# Onset of single-island bridging between two selectively grown lines

Two parallel lines are flush with the dielectric between them and receive a film by area-selective deposition. The film spreads sideways from each line, and unwanted nuclei on the dielectric grow into islands. This appendix derives the film thickness at which one island can first join the two line films, and the probability that this happens along a given length of gap.

## 1. Premises and conventions

**Geometry.** The surface is the plane $z=0$, and the film grows into the half-space $z\ge 0$. The dielectric gap occupies $0<x<w$. The left line covers the surface up to its edge at $x=0$, and the right line covers it from its edge at $x=w$ onwards. Both edges are straight and run along $y$. The length considered is $0<y<L$, and both lines extend over all of it.

**Growth.** Each deposition cycle adds the same thickness, normal to the local surface, to all exposed film. Growth on the lines starts at once, and $h$ denotes the thickness accumulated since then. The film grown from a seed set $A$ is then the set $A_h$ of all points of the half-space that lie within a distance $h$ of $A$. Reactant supply is the same everywhere, so neighbouring films do not slow each other down.

**Nuclei.** Nuclei on the dielectric are points that are present at $h=0$. Their positions are independent and uniformly distributed, with mean areal density $n$ (number per area). The corresponding mean number per length of gap is $nw$.

**Event.** A *single-island bridge* exists when the film grown from one nucleus touches both line films. It is counted at the $y$ of its nucleus, so the bridges in the length $L$ are those whose nuclei have $0<y<L$. The range considered is $h<w/2$. At $h=w/2$ the two line films meet each other without any island, because each has advanced by $h$ across the gap.

From these premises the result to be derived is

$$
P(h)=\begin{cases}
0, & h\le w/4,\\[2pt]
1-\exp\left[-nL(4h-w)\right], & w/4<h<w/2,
\end{cases}
$$

where $P(h)$ is the probability of at least one single-island bridge in the length $L$.

## 2. When two growing films touch

Let $A$ and $B$ be two closed seed sets on the surface, one of them a point, and let $d$ be the shortest distance between them. Let the film from $A$ have thickness $r$ and the film from $B$ thickness $s$. The claim is that the films touch or overlap if and only if

$$
d\le r+s .
$$

*Necessity.* Suppose a point $\mathbf q$ belongs to both films. Then there is a point $\mathbf a$ of $A$ with $|\mathbf q-\mathbf a|\le r$ and a point $\mathbf b$ of $B$ with $|\mathbf q-\mathbf b|\le s$. The triangle inequality gives

$$
d\le|\mathbf a-\mathbf b|\le|\mathbf a-\mathbf q|+|\mathbf q-\mathbf b|\le r+s .
$$

*Sufficiency.* Suppose $d\le r+s$ with $r+s>0$. Since one set is a point and the other is closed, there is a closest pair $\mathbf a$, $\mathbf b$ with $|\mathbf a-\mathbf b|=d$. The point that divides the segment from $\mathbf a$ to $\mathbf b$ in the ratio $r:s$ has distances

$$
\frac{r\,d}{r+s}\le r,\qquad \frac{s\,d}{r+s}\le s
$$

from $\mathbf a$ and $\mathbf b$. It lies on the surface $z=0$, since both ends of the segment do. It therefore belongs to both films, which proves the claim.

The merging of films does not disturb this condition. A point lies within $h$ of the union of several seed sets exactly when it lies within $h$ of at least one of them. The total film is thus the union of the films that the seeds would form separately, and each pair of seeds can be examined by itself.

## 3. The onset at one quarter of the gap

Consider a nucleus at $(x,y,0)$ with $0<x<w$. Its island is a hemisphere of radius $h$. The nearest point of the left line is the edge point with the same $y$, at distance $x$. The nearest point of the right line is likewise the edge point with the same $y$, at distance $w-x$. With $r=s=h$, the contact condition gives

$$
\text{left contact: } x\le 2h,
\qquad
\text{right contact: } w-x\le 2h .
$$

The factor 2 arises because the line film and the island each advance by $h$ towards the other.

A bridge requires both inequalities. Adding them eliminates the position of the nucleus:

$$
w=x+(w-x)\le 4h .
$$

Hence no single island can bridge the gap if $h<w/4$, wherever its nucleus lies.

The same two inequalities give the thickness at which a nucleus at $x$ completes its bridge. Both contacts exist once $h$ has reached the larger of $x/2$ and $(w-x)/2$, so that

$$
h_{\mathrm b}(x)=\tfrac12\max(x,\,w-x)=\frac w4+\frac12\left|x-\frac w2\right| .
$$

The second form follows from $\max(a,b)=\tfrac12(a+b)+\tfrac12|a-b|$ with $a=x$ and $b=w-x$. The minimum of $h_{\mathrm b}$ is $w/4$, and it belongs to a nucleus on the centre line $x=w/2$. The onset at $w/4$ is therefore attained.

## 4. The strip of dangerous nuclei

For $w/4<h<w/2$ the nuclei that bridge are those with

$$
w-2h\le x\le 2h .
$$

The lower limit is positive and the upper limit is smaller than $w$, because $2h<w$. The whole strip thus lies inside the gap and is not cut off by the lines. Its width is

$$
2h-(w-2h)=4h-w .
$$

The strip opens at the centre line when $h=w/4$. Each of its two boundaries moves outwards by $2h$ per added thickness $h$, which is the origin of the factor 4. At $h=w/2$ the strip fills the gap.

Bridges in the length $L$ belong to nuclei with $0<y<L$, by the convention of Section 1. The dangerous area is therefore the rectangle

$$
a(h)=L\,(4h-w).
$$

## 5. The probability that the strip is occupied

The length $L$ has a single-island bridge if and only if the area $a$ contains at least one nucleus. Let $N$ nuclei be distributed independently and uniformly over a dielectric area $N/n$ that includes the gap. One nucleus misses $a$ with probability $1-na/N$. All of them miss it with probability

$$
\left(1-\frac{na}{N}\right)^{N}.
$$

For a large dielectric area at fixed $n$, the limit $N\to\infty$ is taken. The logarithm of this probability is

$$
N\ln\left(1-\frac{na}{N}\right)=-na-\frac{(na)^2}{2N}-\dots\;\longrightarrow\;-na ,
$$

so the probability of an empty strip tends to $e^{-na}$. The complement is the probability of at least one bridge:

$$
\boxed{\,P(h)=1-\exp\left[-nL(4h-w)\right],\qquad \frac w4<h<\frac w2\,}
$$

For $h<w/4$ there is no dangerous area and $P=0$. At $h=w/4$ the strip has shrunk to a line of zero area, so $P=0$ there as well, and $P$ is continuous at the onset.

A second route confirms the exponent. In the same limit, the number $k$ of nuclei in the complete gap follows a Poisson distribution with mean $u=nLw$. Each of these nuclei lies in the strip with probability

$$
q=\frac{4h-w}{w}.
$$

The probability that none of them bridges is the sum over all possible numbers:

$$
\sum_{k=0}^{\infty}e^{-u}\frac{u^k}{k!}(1-q)^k
=e^{-u}e^{u(1-q)}=e^{-uq}=e^{-nL(4h-w)} .
$$

This equals the probability of an empty strip found above.

## 6. Consequences for thickness and nucleus density

**Rise above the onset.** Differentiation gives

$$
\frac{dP}{dh}=4nL\,\exp\left[-nL(4h-w)\right].
$$

The probability starts with the finite slope $4nL$ just above $h=w/4$. The inequality $1-e^{-v}\le v$ also supplies the upper bound $P\le nL(4h-w)$, which is the mean number of bridging islands.

The rise of $P$ above the onset is plotted against the film thickness up to $h=w/2$, for a gap of $w=$ 12 nm, a length of $L=$ 1000 nm and three assumed densities of nuclei. All three curves leave zero at the same thickness $w/4$, and a higher density only makes the rise steeper.

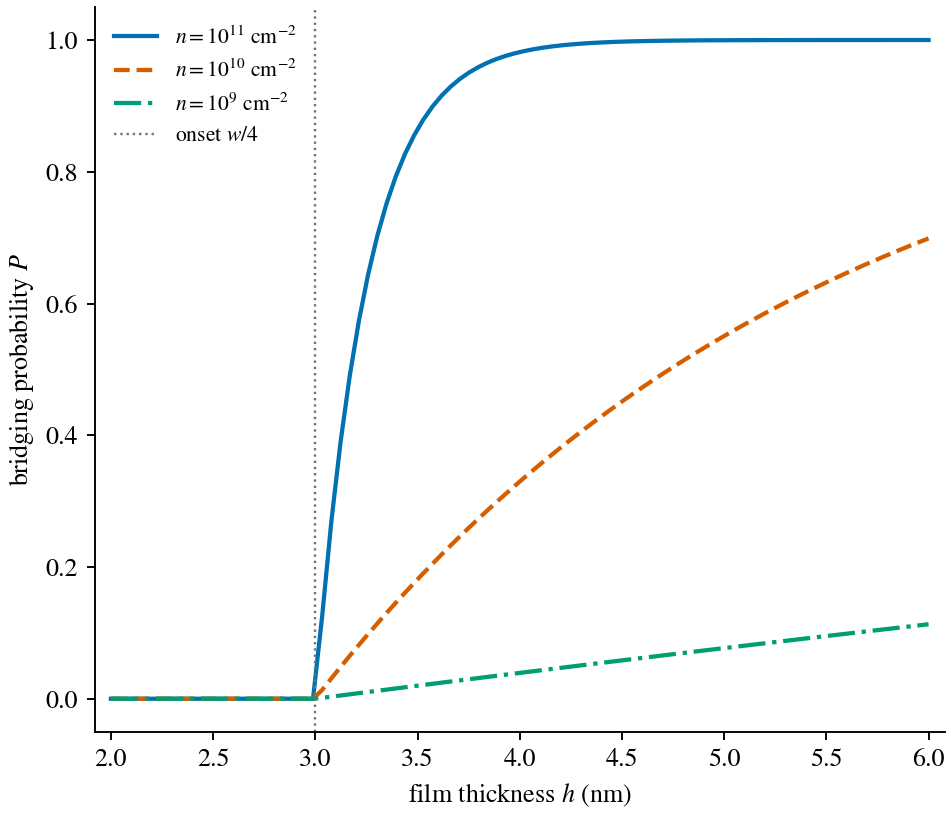

**Several gaps.** Nuclei in separate gaps are independent in the limit used here. For gaps of equal width and films of equal thickness, the probabilities of having no bridge multiply, and their exponents add. The formula then holds with $L$ as the total length considered.

**Permitted thickness.** Let $p$ be the accepted probability of a single-island bridge, with $0<p<1-e^{-nLw}$. Setting $P(h_p)=p$ and solving for the thickness gives

$$
h_p=\frac w4+\frac{-\ln(1-p)}{4nL}.
$$

The upper limit on $p$ ensures $h_p<w/2$. The first term is fixed by the gap alone. The second is the thickness gained by keeping the dielectric clean, and it is inversely proportional to both $n$ and $L$.

**Permitted density.** For a prescribed thickness between $w/4$ and $w/2$, the same equation solved for the density gives

$$
n_p=\frac{-\ln(1-p)}{L(4h-w)} .
$$

**Mean joining thickness.** Let $T$ be the thickness at which the lines are first joined, either by a single-island bridge in the length $L$ or by direct contact of the line films at $w/2$. The probability of $T>h$ is 1 below $w/4$, equals $1-P(h)$ between $w/4$ and $w/2$, and vanishes above $w/2$. The mean of a non-negative quantity is the integral of this probability:

$$
\langle T\rangle=\frac w4+\int_{w/4}^{w/2}e^{-nL(4h-w)}\,dh
=\frac w4+\frac{1-e^{-nLw}}{4nL}.
$$

With $u=nLw$ this becomes

$$
\langle T\rangle=\frac w4\left[1+\frac{1-e^{-u}}{u}\right].
$$

For $u\to0$ the fraction tends to 1 and $\langle T\rangle\to w/2$, the value for a gap free of nuclei. For $u\to\infty$ the fraction tends to 0 and $\langle T\rangle\to w/4$, since some nucleus then lies arbitrarily close to the centre line.

## 7. Nuclei that form after a delay

The premise that nuclei are present from the start can be replaced by a common delay. Suppose that an inhibitor keeps the dielectric free of nuclei until the line films have reached the thickness $h_0<w/2$. At that moment nuclei form with areal density $n$ on the part of the dielectric still exposed, $h_0<x<w-h_0$. At a later thickness $h$ of the line films, each island has the radius $h-h_0$.

The contact condition of Section 2, with $r=h$ and $s=h-h_0$, now requires

$$
x\le 2h-h_0,\qquad w-x\le 2h-h_0 .
$$

Adding the inequalities gives $w\le4h-2h_0$, so the onset moves to

$$
h=\frac w4+\frac{h_0}{2}.
$$

Above it the dangerous strip has the width $4h-2h_0-w$. For $h<w/2$ its upper boundary $2h-h_0$ is smaller than $w-h_0$, and by symmetry its lower boundary exceeds $h_0$. The strip therefore lies on exposed dielectric, and the argument of Section 5 yields

$$
P(h)=1-\exp\left[-nL(4h-2h_0-w)\right],\qquad \frac w4+\frac{h_0}{2}<h<\frac w2 .
$$

At equal $n$ and $h$, the delay lowers the bridging probability. Half of the delay thickness $h_0$ is gained at the onset, because the delay holds back the island but not the line films. Setting $h_0=0$ restores the boxed result.

## 8. Chains of several islands

The event defined in Section 1 involves one island. A chain of $m$ islands can also connect the line films, and its onset follows from the same contact condition. For nuclei present at $h=0$, such a chain contains $m+1$ contacts: one with each line and $m-1$ between successive islands. Each contact spans a distance of at most $2h$ between seeds. Together they must span the gap, so

$$
w\le 2(m+1)h,
\qquad\text{or}\qquad
h\ge\frac{w}{2(m+1)} .
$$

Equality is reached by nuclei at equal spacing $w/(m+1)$ on a line perpendicular to the edges. For $m=1$ this is the onset $w/4$. For $m=2$ it is $w/6$.

The condition $h<w/4$ thus excludes single-island bridges but not chains. Every single-island bridge is also a connection between the lines, so $P(h)$ is a lower bound on the probability that the lines are connected by islands in any way. Correspondingly, $h_p$ limits the risk from single islands, and the risk from chains has to be added to it.

## 9. Numerical illustration: ruthenium caps on copper lines

Consider ruthenium caps grown on flush copper lines that are separated by a gap of $w=$ 12 nm. The cap thickness is $h=$ 3.5 nm, and the length considered is $L=$ 1000 nm. The ruthenium is taken to grow isotropically, as in Section 1. The dielectric carries an assumed density of initial nuclei of $n=$ 10¹⁰ cm$^{-2}$. The probabilities and thickness limits below are those of this model.

The onset lies at $w/4=$ 3 nm, and the line films would meet directly at $w/2=$ 6 nm. The chosen cap thickness lies between these values, so the boxed formula applies.

1. The dangerous strip has the width $4h-w=$ 2 nm.
2. Its area is $a=L(4h-w)=$ 2000 nm$^2$.
3. The mean number of bridging islands is $na=$ 0.200.
4. The probability of at least one single-island bridge is $P=1-e^{-na}=$ 0.181.

For an accepted probability of $p=$ 0.01, the permitted cap thickness is $h_p=$ 3.025 nm. This exceeds the onset by 0.0251 nm and is smaller than the chosen thickness. To keep the chosen thickness at the same accepted probability, the density of nuclei would have to be reduced to $n_p=$ 5.03 × 10⁸ cm$^{-2}$.